Layer limit from vertical-bitline charge sharing

A vertical bitline in a three-dimensional DRAM runs through N layers and meets one cell in each of them. Every added layer adds capacitance to the bitline, and the stored charge of the selected cell then moves the bitline by a smaller voltage. A required read signal therefore sets a largest number of layers. This section derives that number from charge conservation.

1. Premises and conventions

The supply voltage is V, and all potentials are measured from ground. A stored one is a storage-node potential V and a stored zero is a storage-node potential 0. These are the full levels.

(a) The storage node of the selected cell has a constant capacitance Cs > 0 to conductors at fixed potentials, among them the cell plate.

(b) The bitline has a constant capacitance to conductors at fixed potentials,

C_B = C0 + N c.   (1)

Here C0 ≥ 0 collects what does not depend on the number of layers, such as the sense-amplifier input and the connection to it. The quantity c > 0 is the contribution of one layer. It includes the capacitance from the bitline through the spacer to the conductors of that layer, and the bitline-side capacitance of its access transistor. All N layers contribute equally, the selected one included. The storage nodes of unselected cells count as conductors at fixed potential.

(c) Before the read, the bitline is precharged to V/2 and then disconnected from its supply. A reference bitline stays at V/2.

(d) At time t = 0 the access transistor of the selected cell turns on. Turning it on couples no charge onto the storage node or the bitline. All other access transistors are off, and there is no leakage during the read.

(e) The transistor carries the current i = g (v_s − v_b) from the storage node to the bitline, where v_s and v_b are the two potentials and g ≥ 0 is its conductance. The conductance may vary in time, but it stays above some positive value after the turn-on, until the two potentials are equal.

The signal S is the magnitude of the difference between the bitline and its reference after the charge has been shared. The sense amplifier requires S ≥ s with a given s > 0.

2. The final potential

Let the storage node start at a potential v₀. The charge on the storage node is Cs v_s − K_s, where K_s is a constant that collects the fixed potentials of the conductors facing the node. The charge on the bitline is likewise C_B v_b − K_b with a constant K_b. The transistor moves charge from one node to the other, and by premise (d) no charge enters or leaves the pair. The sum of the two charges is conserved. The constants K_s and K_b are the same before and after, so they cancel:

Cs v₀ + C_B V/2 = Cs v_s + C_B v_b.   (2)

In particular, the potential of the cell plate drops out of the result.

To find the final state, a second relation between v_s and v_b is needed. It follows from the current. The two nodes obey

Cs dv_s/dt = −g (v_s − v_b),
C_B dv_b/dt = +g (v_s − v_b).

Divide the first equation by Cs and the second by C_B, and subtract. The difference u = v_s − v_b then obeys

du/dt = −g (1/Cs + 1/C_B) u = −(g/C_e) u,   with C_e = Cs C_B/(Cs + C_B).   (3)

C_e is the series combination of the two capacitances. With G(t) defined as the integral of g from 0 to t, the solution is

u(t) = (v₀ − V/2) exp(−G(t)/C_e).   (4)

By premise (e), G grows without bound, so u tends to zero. The two potentials approach a common value v_f. Setting v_s = v_b = v_f in equation (2) gives

v_f = (Cs v₀ + C_B V/2)/(Cs + C_B).   (5)

This is the average of the two initial potentials, weighted by the capacitances. Subtracting V/2 = (Cs + C_B)(V/2)/(Cs + C_B) leaves

v_f − V/2 = (v₀ − V/2) Cs/(Cs + C_B).   (6)

3. The signal of a full-level cell

For a stored one, v₀ = V and the bracket in equation (6) is +V/2. For a stored zero, v₀ = 0 and the bracket is −V/2. The bitline moves up in one case and down in the other, by the same amount. With equation (1) the signal is

S(N) = (V/2) Cs/(Cs + C0 + N c).   (7)

The factor 1/2 comes from the precharge: the cell differs from the bitline by half the supply, whichever full level it stores.

The reciprocal of the signal shows the effect of the stack most directly:

1/S(N) = (2/V) [1 + C0/Cs + N c/Cs].   (8)

It is a straight line in N. Each layer adds the same amount 2c/(V Cs) to 1/S. The signal itself falls with each added layer by

S(N) − S(N + 1) = (V/2) Cs c/[(Cs + C0 + N c)(Cs + C0 + (N + 1) c)].   (9)

To obtain this, put the two fractions over a common denominator; the numerators differ by (V/2) Cs c. The right side is positive, so S decreases strictly with N. It also becomes smaller as N grows, so the first layers cost more signal each than the later ones.

4. The layer limit

The requirement is S(N) ≥ s, or

(V/2) Cs/(Cs + C0 + N c) ≥ s.

The denominator is positive and s is positive. Multiplying by the denominator and dividing by s therefore preserves the direction of the inequality, and both steps can be reversed:

Cs V/(2s) ≥ Cs + C0 + N c.

Subtract Cs + C0 and divide by c > 0:

N ≤ x,   x = [Cs (V/(2s) − 1) − C0]/c.   (10)

This is the layer limit. Since every step was an equivalence, condition (10) is both necessary and sufficient for the required signal under the premises of section 1.

The number of layers is an integer, whereas x in general is not. If x ≥ 1, the largest permitted stack is

N_max = floor(x),   (11)

where floor(x) is the largest integer not above x. If x < 1, not even one layer meets the requirement.

The numerator of x has a direct meaning. Define

B = Cs (V/(2s) − 1) − C0.   (12)

B is the capacitance that the layers together may add to the bitline. The first term is the largest total bitline capacitance compatible with the signal s, and C0 has already used part of it. The limit then reads N c ≤ B: the stack spends its capacitance budget at the rate c per layer.

A stack with at least one layer requires B ≥ c. Since C0 + c is positive, this is possible only if V/(2s) > 1, that is, if s < V/2. This agrees with equation (7), in which the fraction multiplying V/2 is smaller than one. Under the same condition, inequality (10) can be solved for the storage capacitance needed by a planned stack:

Cs ≥ (C0 + N c)/(V/(2s) − 1).   (13)

5. Sensing before the charge sharing is complete

Suppose that the amplifier is activated at a finite time t. Equations (2) and (4) determine the bitline potential at that time. Insert v_s = v_b + u into equation (2) and solve for v_b:

v_b(t) = v_f − u(t) Cs/(Cs + C_B).

Subtract V/2 and use equations (4) and (6):

v_b(t) − V/2 = (v₀ − V/2) [Cs/(Cs + C_B)] [1 − exp(−G(t)/C_e)].   (14)

The last bracket lies below one at every finite t. The signal at that time is therefore smaller than the settled signal S(N). A stack that violates condition (10) has a settled signal below s, and hence a still smaller signal at any earlier time. Condition (10) thus remains necessary for every sensing time. It is sufficient for the settled signal, while sensing at a finite time requires the last bracket in equation (14) as well.

6. How the limit responds to its parameters

At fixed V, s, C0 and c, the limit x is linear in Cs. A change ΔCs of the storage capacitance changes it by

Δx = (V/(2s) − 1) ΔCs/c.   (15)

An increase ΔC0 of the fixed capacitance lowers x by ΔC0/c. When V/(2s) > 2, a given increase of Cs therefore gains more layers than an equal decrease of C0.

The required signal enters through its reciprocal:

∂x/∂s = −Cs V/(2 s² c).   (16)

The magnitude of this derivative grows as s is reduced, so a given small reduction of s gains more layers when s is already small.

The capacitance per layer enters as x = B/c. To see what the spacer does, divide c into two parallel parts,

c = c_d + κ c_v.   (17)

Here κ is the relative permittivity of the spacer, κ c_v is the part of the capacitance whose field runs through the spacer, and c_d is the remainder. The geometry is held fixed, and the model takes c_v and c_d to be independent of κ. Let f = κ c_v/c be the spacer's share of c. If another spacer has a relative permittivity larger by the factor ρ, the capacitance per layer becomes

c′ = c_d + ρ κ c_v = c [1 + f (ρ − 1)].   (18)

The second form follows from c_d = (1 − f) c. With Cs and C0 unchanged, B is unchanged too, and the limit becomes

x′ = x/[1 + f (ρ − 1)].   (19)

For f = 1 the limit scales as 1/ρ. For f < 1 and ρ > 1 the denominator is smaller than ρ, so a positive limit falls by less than the factor ρ. The part c_d does not respond to the choice of spacer.

7. A cell that has lost part of its level

The limit (10) assumes full levels. Suppose now that a stored one has dropped to V − δ before the read, with 0 < δ < V/2, while a stored zero is still at 0. Equation (6) with v₀ = V − δ gives the signal of the one as

S₁(N) = (V/2 − δ) Cs/(Cs + C0 + N c).   (20)

The signal of the zero is still S(N), which is larger. Both states must be read, so the one determines the limit. The steps of section 4, with V/2 replaced by V/2 − δ, give

N ≤ [Cs ((V/2 − δ)/s − 1) − C0]/c = x − Cs δ/(s c).   (21)

The precharge potential remains V/2 in this calculation; replacing V by V − 2δ in equation (10) is an algebraic shortcut to the same result and does not describe a change of the supply. The layers lost are proportional to the lost level δ. A retention requirement that permits a level loss δ thus has a price in layers, Cs δ/(s c).

8. Numerical illustration: a low-k spacer stack

Consider a model stack with low-k spacers and a given bitline capacitance of c = 0.03 fF per layer. The supply is V = 1.1 V and the required signal is s = 120 mV. The storage capacitance Cs = 4 fF and the fixed bitline capacitance C0 = 8 fF are assumed parameters of the model.

The ratio V/(2s) is 4.583. Equation (12) gives the capacitance budget of the layers,

B = 4 fF × (4.583 − 1) − 8 fF = 6.333 fF.

Dividing by c gives x = 211.11, so

N_max = 211 layers.

Equation (7) confirms the integer. With 211 layers the signal is 120.02 mV, which meets the requirement. With 212 layers it is 119.83 mV, which does not.

By equation (15), each additional femtofarad of storage capacitance raises x by 119 layers. For a planned stack of 256 layers, equation (13) requires Cs ≥ 4.38 fF at the same V, s, C0 and c.

Next, let a stored one lose an assumed δ = 50 mV before the read. Equation (21) lowers the limit by 55.6 to 155.6, and the largest stack has 155 layers.

Finally, return to full levels and compare spacers. Let the spacer's share of c be an assumed f = 0.6, and let another spacer have a relative permittivity larger by an assumed factor ρ = 1.5. Equation (18) gives c′ = 0.0390 fF per layer, and equation (19) gives x′ = 162.4. The largest stack then has 162 layers, compared with 211 for the low-k spacer. These layer counts belong to the model with its assumed capacitances.

The settled signal is plotted against the number of layers N, drawn as a continuous variable, for the three cases of this section, with V = 1.1 V, Cs = 4 fF and C0 = 8 fF held fixed. The low-k curves have c = 0.03 fF per layer, one for full levels and one for a stored one that has lost δ = 50 mV; the higher-k curve has c′ = 0.0390 fF per layer. Each curve falls to the required s = 120 mV at its own layer limit, which is 211.1 for full levels with the low-k spacer, 162.4 with the higher-k spacer and 155.6 after the level loss.

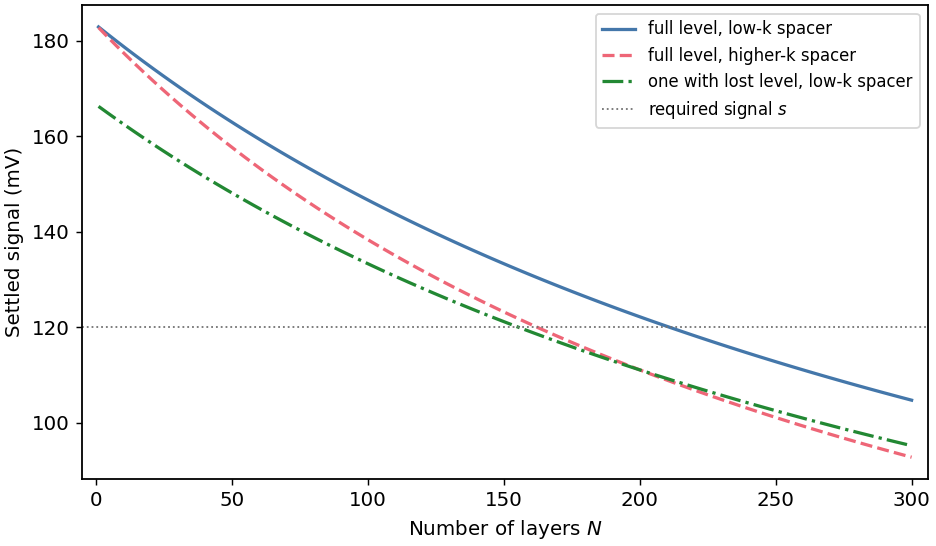

